\section*{Energy transfer to randomly placed acceptors: the F\"orster and Inokuti--Hirayama decay law}

\subsection*{Premises and conventions}

Consider a luminescent centre in a solid that can pass its excitation energy to a second centre nearby without emitting a photon. The first centre is called the donor and the second the acceptor. Both words refer here to electronic excitation energy and have nothing to do with n-type or p-type doping. We derive the donor emission $I(t)$ after a short light pulse, normalised to $I(0)=1$, and from it the emission yield. The premises are the following.

\begin{enumerate}
\item \textbf{Excitation.} A pulse at $t=0$ excites a large number of donors, chosen without regard to their surroundings. The excitation is weak, so that every acceptor is treated as being in its ground state and able to receive energy. Donors do not exchange energy with one another, and acceptors do not return it.

\item \textbf{Isolated donor.} Without acceptors, an excited donor decays at the constant rate $1/\tau$. This rate contains a radiative part $k_r$ and any intrinsic nonradiative part. Both $\tau$ and $k_r$ are the same for all donors and are unchanged by the acceptors.

\item \textbf{Transfer.} An acceptor at distance $R$ opens an additional decay channel with the time-independent rate
\begin{equation}
w(R)=\frac{1}{\tau}\left(\frac{R_0}{R}\right)^{s}.
\label{eq:rate}
\end{equation}
The critical radius $R_0$ is the distance at which transfer and intrinsic decay are equally fast. It is the same for all pairs, and the rates to different acceptors add.

\item \textbf{Geometry.} The acceptors are points that do not move. They are placed independently of one another and of the donors, with uniform mean number density $c$, in an unbounded space of dimension $d$ that also contains the donors. The cases $d=1$, $2$ and $3$ are a line, a sheet and a bulk material, with $c$ counted per length, per area and per volume. We require $s>d$.

\item \textbf{Detection.} The signal is proportional to the number of donors that are still excited.
\end{enumerate}

A ball of radius $R$ in $d$ dimensions has the volume $v_dR^d$, with $v_1=2$, $v_2=\pi$ and $v_3=4\pi/3$. A shell of thickness $\mathrm{d}R$ therefore has the volume $d\,v_dR^{d-1}\,\mathrm{d}R$. We define a reference density, a reduced time and an exponent by
\begin{equation}
c_0=\frac{1}{v_dR_0^{\,d}},\qquad x=\frac{t}{\tau},\qquad \beta=\frac{d}{s}.
\label{eq:defs}
\end{equation}
The ratio $c/c_0$ is then the mean number of acceptors within the distance $R_0$ of a donor. Premise 4 gives $0<\beta<1$.

\subsection*{The exponent for dipole coupling}

The exponent $s$ follows from the interaction between the centres. Let donor and acceptor have transition dipoles of magnitudes $\mu_D$ and $\mu_A$ along the unit vectors $\mathbf{e}_D$ and $\mathbf{e}_A$, in a transparent host of refractive index $n$. Let their distance be large compared with their size and small compared with the wavelength of the transition. Their coupling is then the electrostatic energy of two point dipoles, which in SI units is
\begin{equation}
H_{DA}=\frac{\kappa\,\mu_D\mu_A}{4\pi\varepsilon_0n^2R^3},\qquad
\kappa=\mathbf{e}_A\cdot\left[\mathbf{e}_D-3(\mathbf{e}_D\cdot\hat{\mathbf{r}})\,\hat{\mathbf{r}}\right],
\label{eq:dipole}
\end{equation}
where $\hat{\mathbf{r}}$ points from donor to acceptor.

Suppose that the coupling is weak, that the final vibronic states form a continuum, and that vibrational relaxation is fast compared with transfer. Fermi's golden rule then gives $w=(2\pi/\hbar)\,|H_{DA}|^2\rho$. Here $\rho$ is the density of final states at the energy of the initial state, weighted with the Franck--Condon factors and averaged over the thermal initial states; it is taken to be independent of $R$. Squaring Eq.~\eqref{eq:dipole} gives a rate of the form \eqref{eq:rate} with
\begin{equation}
s=6,\qquad
R_0^{\,6}=\frac{2\pi\rho\,\tau}{\hbar}
\left(\frac{\kappa\,\mu_D\mu_A}{4\pi\varepsilon_0n^2}\right)^{2}.
\label{eq:forster}
\end{equation}
This is F\"orster transfer. A common $R_0$, as in premise 3, amounts to giving all pairs the same $\kappa^2$. Frozen random orientations are treated below, after the decay law has been derived for general $s$.

\subsection*{Step 1: one donor in fixed surroundings}

Put a donor at the origin, with $N$ acceptors at the distances $R_1,\dots,R_N$. By premises 1 to 3, the probability $p(t)$ that it is still excited has loss terms and no gain term:
\begin{equation}
\frac{\mathrm{d}p}{\mathrm{d}t}=-Kp,\qquad
K=\frac{1}{\tau}+\sum_{j=1}^{N}w(R_j).
\label{eq:master}
\end{equation}
The acceptors do not move, so $K$ is constant in time. With $p(0)=1$ the solution is
\begin{equation}
p(t)=e^{-Kt}=e^{-t/\tau}\prod_{j=1}^{N}e^{-t\,w(R_j)}.
\label{eq:single}
\end{equation}
Each donor thus decays exponentially, at a rate set by its own surroundings. By premises 1 and 5 the signal is the average of these exponentials over all acceptor arrangements, $I(t)=\langle p(t)\rangle$.

\subsection*{Step 2: the average over acceptor positions}

First confine the $N$ acceptors to a ball of radius $L$ and volume $\Omega=v_dL^d$ centred on the donor, with $N=c\,\Omega$. Uniform placement means that one acceptor lies between $R$ and $R+\mathrm{d}R$ with probability $d\,v_dR^{d-1}\,\mathrm{d}R/\Omega$. Because the positions are independent, the average of the product in Eq.~\eqref{eq:single} is the product of $N$ equal averages:
\begin{equation}
I_L(t)=e^{-t/\tau}\left[\frac{d\,v_d}{\Omega}\int_0^L e^{-t\,w(R)}R^{d-1}\,\mathrm{d}R\right]^{N}.
\label{eq:product}
\end{equation}
The exponential under the integral tends to 1 at large $R$, so the integral grows without bound with $L$. To separate this growth, write $e^{-tw}=1-(1-e^{-tw})$. The first term integrates to the volume of the ball and contributes 1 to the bracket, which leaves
\begin{equation}
I_L(t)=e^{-t/\tau}\left[1-\frac{J_L(t)}{\Omega}\right]^{N},\qquad
J_L(t)=d\,v_d\int_0^L\left(1-e^{-t\,w(R)}\right)R^{d-1}\,\mathrm{d}R.
\label{eq:JL}
\end{equation}
The quantity $J_L$ is a volume in which each point is weighted by $1-e^{-tw}$, the probability that an acceptor there, acting as the sole decay channel, would have taken the excitation by the time $t$.

Now let $L\to\infty$ at fixed $c$. Near the origin the weight is at most 1, so the integral converges there. At large $R$ the inequality $1-e^{-u}\le u$ bounds the integrand by a constant times $R^{d-1-s}$, whose integral converges for $s>d$. Hence $J_L$ tends to a finite limit $J$. For $s\le d$ and $t>0$ the integral would diverge, because $1-e^{-u}\ge u/2$ for $0\le u\le1$; this is why premise 4 requires $s>d$.

With $N=c\,\Omega$, the logarithm of the $N$th power in Eq.~\eqref{eq:JL} expands as
\begin{equation}
c\,\Omega\ln\left(1-\frac{J_L}{\Omega}\right)
=-cJ_L-\frac{cJ_L^2}{2\Omega}-\dots
\end{equation}
All terms after the first vanish as $\Omega\to\infty$. The result is
\begin{equation}
I(t)=\exp\left[-\frac{t}{\tau}-cJ(t)\right],\qquad
J(t)=d\,v_d\int_0^\infty\left(1-e^{-t\,w(R)}\right)R^{d-1}\,\mathrm{d}R.
\label{eq:general}
\end{equation}
No expansion in powers of the density was made, so Eq.~\eqref{eq:general} holds for every $c$ under the stated premises.

\subsection*{Step 3: the integral}

For $t>0$, take the exponent as the new variable:
\begin{equation}
u=t\,w(R)=x\left(\frac{R_0}{R}\right)^{s},\qquad
R^d=R_0^{\,d}\,x^{\beta}u^{-\beta}.
\end{equation}
Differentiating the second relation gives
\begin{equation}
d\,R^{d-1}\,\mathrm{d}R=-\beta R_0^{\,d}\,x^{\beta}u^{-\beta-1}\,\mathrm{d}u.
\end{equation}
As $R$ runs from 0 to $\infty$, $u$ runs from $\infty$ to 0, and reversing the limits removes the minus sign. With $v_dR_0^{\,d}=1/c_0$,
\begin{equation}
J(t)=\frac{x^{\beta}}{c_0}\,\beta\int_0^\infty\left(1-e^{-u}\right)u^{-\beta-1}\,\mathrm{d}u.
\label{eq:scaled}
\end{equation}
The time now stands outside the integral, and what remains is a pure number. Since $\beta u^{-\beta-1}$ is the derivative of $-u^{-\beta}$, integration by parts gives
\begin{equation}
\beta\int_0^\infty\left(1-e^{-u}\right)u^{-\beta-1}\,\mathrm{d}u
=\Big[-\left(1-e^{-u}\right)u^{-\beta}\Big]_0^\infty
+\int_0^\infty e^{-u}u^{-\beta}\,\mathrm{d}u.
\end{equation}
The boundary term vanishes at infinity because $\beta>0$. Near zero its magnitude behaves as $u^{1-\beta}$ and vanishes because $\beta<1$. The last integral is Euler's integral for the gamma function $\Gamma(1-\beta)$, so that
\begin{equation}
J(t)=\Gamma(1-\beta)\,\frac{x^{\beta}}{c_0}.
\label{eq:J}
\end{equation}
Inserting this in Eq.~\eqref{eq:general} gives the F\"orster and Inokuti--Hirayama decay law in $d$ dimensions:
\begin{equation}
\boxed{\,I(t)=\exp\left[-\frac{t}{\tau}
-\Gamma\!\left(1-\frac{d}{s}\right)\frac{c}{c_0}\left(\frac{t}{\tau}\right)^{d/s}\right]\,}
\label{eq:law}
\end{equation}
The table lists the exponent and the coefficient for dipole coupling in each dimension and for two steeper rate laws in the bulk.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ & $s$ & $d/s$ & $\Gamma(1-d/s)$ \\
\hline
1 & 6 & $1/6$ & 1.129 \\
2 & 6 & $1/3$ & 1.354 \\
3 & 6 & $1/2$ & 1.772 \\
3 & 8 & $3/8$ & 1.435 \\
3 & 10 & $3/10$ & 1.298 \\
\hline
\end{tabular}
\end{center}

\subsection*{Consequences for a decay curve}

Define a quenching radius $R_t$ by $t\,w(R_t)=1$, which gives $R_t=R_0x^{1/s}$. Equation~\eqref{eq:J} then reads $J=\Gamma(1-\beta)\,v_dR_t^{\,d}$. The transfer term in the exponent is therefore $\Gamma(1-\beta)$ times the mean number of acceptors inside a ball whose radius grows as $t^{1/s}$. The volume of that ball grows as $t^{d/s}$, which accounts for the fractional power of time.

The instantaneous decay rate follows by differentiating the logarithm of Eq.~\eqref{eq:law}:
\begin{equation}
k(t)=-\frac{\mathrm{d}\ln I}{\mathrm{d}t}
=\frac{1}{\tau}\left[1+\beta\,\Gamma(1-\beta)\,\frac{c}{c_0}\,x^{\beta-1}\right].
\label{eq:k}
\end{equation}
It falls steadily and tends to $1/\tau$ at long times. From $I=\langle e^{-Kt}\rangle$ we also have $k=\langle Ke^{-Kt}\rangle/\langle e^{-Kt}\rangle$, the mean rate of the donors that are still excited. The rate falls because donors with a large $K$ leave this population first, while the rate of each individual donor stays constant.

The plot below shows the decay law on a logarithmic scale for dipole coupling in the bulk ($d=3$, $s=6$), without acceptors and for densities from $c/c_0=1/4$ to $2$. Without acceptors the signal is a straight line; with them it drops steeply at first, the more so the higher the density. The curves then flatten as $k(t)$ falls, and their slopes slowly approach that of the isolated donor.

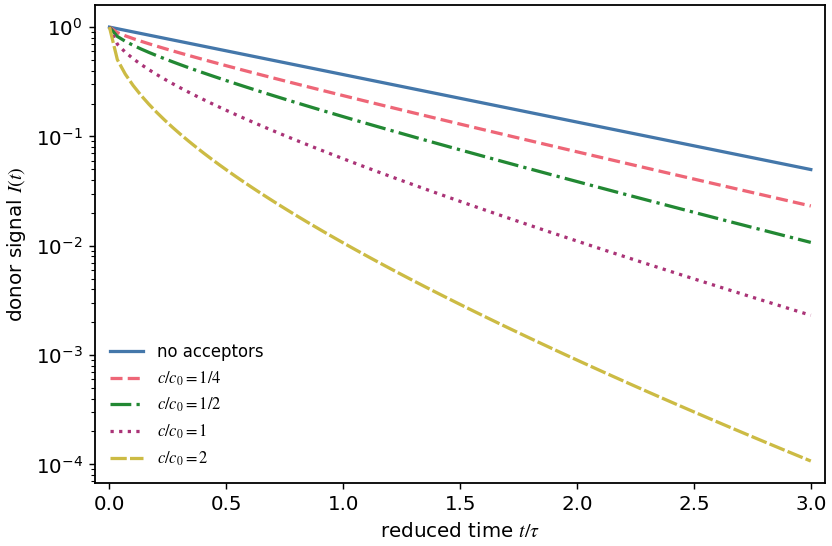

If $\tau$ is known, the intrinsic decay can be removed from Eq.~\eqref{eq:law}. Taking a second logarithm gives
\begin{equation}
\ln\left[-\ln I(t)-\frac{t}{\tau}\right]
=\frac{d}{s}\ln\frac{t}{\tau}+\ln\left[\Gamma(1-\beta)\,\frac{c}{c_0}\right].
\label{eq:line}
\end{equation}
Against $\ln(t/\tau)$ this is a straight line of slope $d/s$. For dipole coupling, the slope is $1/3$ when donors and acceptors share a sheet and $1/2$ when they fill a volume. The intercept determines $c/c_0=v_d\,cR_0^{\,d}$. Since $c$ and $R_0$ enter through this one product, a decay curve yields the acceptor density if $R_0$ is known, or $R_0$ if the density is known, but it cannot separate the two.

\subsection*{A closest distance and a finite sample}

The effect of relaxing the geometry of premise 4 can be bounded. Remove all acceptors from some region $X$, keeping $\tau$ and $w(R)$ unchanged. This is equivalent to setting $w=0$ in $X$, so Step 2 applies with the part $J_X$ of the integral that comes from $X$ left out. The new signal is $I_X=I\exp(cJ_X)$.

Let every point of $X$ lie either closer to the donor than $a$ or farther from it than $L$, with $a<L$. In the inner part use $1-e^{-tw}\le1$, and in the outer part use $1-e^{-tw}\le tw$. Then
\begin{equation}
0\le J_X\le v_da^d+d\,v_d\,x\,R_0^{\,s}\int_L^\infty R^{d-1-s}\,\mathrm{d}R.
\end{equation}
The integral equals $L^{d-s}/(s-d)$, and multiplication by $c$ gives
\begin{equation}
0\le\ln\frac{I_X}{I}\le\frac{c}{c_0}
\left[\left(\frac{a}{R_0}\right)^{d}
+\frac{d}{s-d}\,\frac{t}{\tau}\left(\frac{R_0}{L}\right)^{s-d}\right].
\label{eq:bound}
\end{equation}
This bounds the error made by applying Eq.~\eqref{eq:law} to a donor that has a closest acceptor distance $a$ and lies at least a distance $L$ from every boundary of the acceptor distribution.

\subsection*{Step 4: the yield for $d=3$ and $s=6$}

For dipole coupling in the bulk, $\beta=1/2$ and $\Gamma(1/2)=\sqrt{\pi}$. The decay law becomes
\begin{equation}
I(t)=\exp\left(-x-2q\sqrt{x}\right),\qquad
q=\frac{\sqrt{\pi}}{2}\,\frac{c}{c_0},\qquad
c_0=\frac{3}{4\pi R_0^{\,3}}.
\label{eq:three}
\end{equation}
An excited donor emits at the rate $k_r$, so the number of photons per excitation, the quantum yield, is $\eta=k_r\int_0^\infty I\,\mathrm{d}t$. Without acceptors it is $\eta_0=k_r\tau$. The radiative rate cancels in the relative yield:
\begin{equation}
Y=\frac{\eta}{\eta_0}=\int_0^\infty e^{-x-2q\sqrt{x}}\,\mathrm{d}x
=\int_0^\infty 2y\,e^{-y^2-2qy}\,\mathrm{d}y,
\label{eq:Yint}
\end{equation}
where $x=y^2$. Write $2y=(2y+2q)-2q$. The first part is the negative derivative of the exponent, so its integral is 1:
\begin{equation}
Y=\Big[-e^{-y^2-2qy}\Big]_0^\infty-2q\int_0^\infty e^{-y^2-2qy}\,\mathrm{d}y
=1-2q\int_0^\infty e^{-y^2-2qy}\,\mathrm{d}y.
\end{equation}
Complete the square, $y^2+2qy=(y+q)^2-q^2$, and put $z=y+q$. With the complementary error function defined by $\mathrm{erfc}(q)=(2/\sqrt{\pi})\int_q^\infty e^{-z^2}\,\mathrm{d}z$, the remaining integral is
\begin{equation}
\int_0^\infty e^{-y^2-2qy}\,\mathrm{d}y
=e^{q^2}\int_q^\infty e^{-z^2}\,\mathrm{d}z
=\frac{\sqrt{\pi}}{2}\,e^{q^2}\,\mathrm{erfc}(q).
\end{equation}
The relative yield is therefore
\begin{equation}
\boxed{\,\frac{\eta}{\eta_0}=1-\sqrt{\pi}\,q\,e^{q^2}\,\mathrm{erfc}(q)\,}
\label{eq:yield}
\end{equation}
A single donor decays through its intrinsic channels with probability $(1/\tau)/K=\int_0^\infty p\,\mathrm{d}t/\tau$, and the average of this probability is $Y$. Every other excitation goes to an acceptor, so the transfer efficiency is $1-Y$.

Two pairs of bounds follow from Eq.~\eqref{eq:Yint}. Applying $1-u\le e^{-u}\le1-u+u^2/2$ to the factor $e^{-2q\sqrt{x}}$ and integrating term by term gives
\begin{equation}
1-\sqrt{\pi}\,q\le Y\le1-\sqrt{\pi}\,q+2q^2.
\end{equation}
At low density the transfer efficiency thus starts as $\sqrt{\pi}\,q=(\pi/2)\,c/c_0$. Applying instead $1-x\le e^{-x}\le1$ to the other factor gives
\begin{equation}
\frac{1}{2q^2}-\frac{3}{4q^4}\le Y\le\frac{1}{2q^2},
\end{equation}
so at high density the yield falls as $c^{-2}$.

The integrand of Eq.~\eqref{eq:Yint} decreases with $q$ at every $x>0$. Each yield between 0 and 1 therefore belongs to one value of $q$. Solving Eq.~\eqref{eq:yield} numerically for $Y=1/2$ gives $q=0.433$, or $c/c_0=0.488$.

\subsection*{Frozen random orientations}

Keep $d=3$ and $s=6$, but let each dipole have a fixed direction, drawn independently and uniformly over all directions. By Eq.~\eqref{eq:forster}, $R_0^{\,3}$ is then proportional to $|\kappa|$ and differs from pair to pair. For a given donor the acceptors remain independent, so Step 2 goes through with $J$ averaged over $\mathbf{e}_A$ and $\hat{\mathbf{r}}$. Equation~\eqref{eq:J} is proportional to $R_0^{\,3}$, so the average required is that of $|\kappa|$.

Let $z$ now denote the cosine of the angle between $\mathbf{e}_D$ and $\hat{\mathbf{r}}$; it is uniformly distributed between $-1$ and 1 for any donor direction. The vector in square brackets in Eq.~\eqref{eq:dipole} has the squared length $1-6z^2+9z^2=1+3z^2$. The cosine of its angle with $\mathbf{e}_A$ is also uniformly distributed, with mean square $1/3$ and mean magnitude $1/2$. Hence
\begin{equation}
\langle\kappa^2\rangle=\frac{1}{3}\int_0^1(1+3z^2)\,\mathrm{d}z=\frac{2}{3},
\end{equation}
\begin{equation}
\langle|\kappa|\rangle=\frac{1}{2}\int_0^1\sqrt{1+3z^2}\,\mathrm{d}z
=\frac{1}{2}+\frac{\ln(2+\sqrt{3})}{4\sqrt{3}}=0.690.
\end{equation}
Let $\bar{R}_0$ be the radius that Eq.~\eqref{eq:forster} gives for $\kappa^2=2/3$. Equations~\eqref{eq:three} and \eqref{eq:yield} then keep their form, with
\begin{equation}
R_0^{\,3}=g\,\bar{R}_0^{\,3},\qquad
g=\frac{\langle|\kappa|\rangle}{\sqrt{2/3}}=0.845.
\label{eq:g}
\end{equation}

\subsection*{Numerical illustration: quenching in a model oxide}

Take a thick, rigid oxide layer in which luminescent defects are the donors and absorbing defects are the acceptors, with $d=3$ and $s=6$. We assume a lifetime $\tau=10$~ns, an orientation-independent critical radius $R_0=3$~nm and an acceptor density $c=5 \times 10^{18}\,\mathrm{cm^{-3}}$. All three are parameters of a model, and the results below belong to that model.

The ball of radius $R_0$ has the volume $113\,\mathrm{nm^3}$, and Eq.~\eqref{eq:three} gives
\begin{equation}
c_0=8.84 \times 10^{18}\,\mathrm{cm^{-3}},\qquad
\frac{c}{c_0}=0.565,\qquad q=0.501.
\end{equation}
The signal is the product of the intrinsic factor $e^{-x}$ and the transfer factor $e^{-2q\sqrt{x}}$:

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $t$ (ns) & $e^{-x}$ & $e^{-2q\sqrt{x}}$ & $I(t)$ \\
\hline
$1/10$ & $1.0$ & $0.905$ & $0.728$ & $0.659$ \\
$1/2$ & $5.0$ & $0.607$ & $0.492$ & $0.299$ \\
1 & $10.0$ & $0.368$ & $0.367$ & $0.135$ \\
2 & $20.0$ & $0.135$ & $0.242$ & $0.0328$ \\
3 & $30.0$ & $0.0498$ & $0.176$ & $0.00877$ \\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:k} reduces to $k\tau=1+q/\sqrt{x}$, which falls from $2.58$ in the first row to $1.29$ in the last. For an assumed closest distance $a=0.5$~nm and a donor at an assumed distance of at least $L=30$~nm from both interfaces of the layer, Eq.~\eqref{eq:bound} limits the relative increase of the signal over the tabulated values to $0.432$\,\%.

The signal reaches $1/e$ when $x+2q\sqrt{x}=1$. This is a quadratic equation in $\sqrt{x}$, and its positive root gives
\begin{equation}
t_{1/e}=\tau\left(\sqrt{1+q^2}-q\right)^2=3.81\ \mathrm{ns}.
\end{equation}
Equation~\eqref{eq:yield} gives the relative yield $\eta/\eta_0=0.454$, so $54.6$\,\% of the excitations pass to acceptors. A single exponential with the same $1/e$ time would give the smaller relative yield $t_{1/e}/\tau=0.381$. The donor yield of the model oxide is halved at an acceptor density of $4.32 \times 10^{18}\,\mathrm{cm^{-3}}$.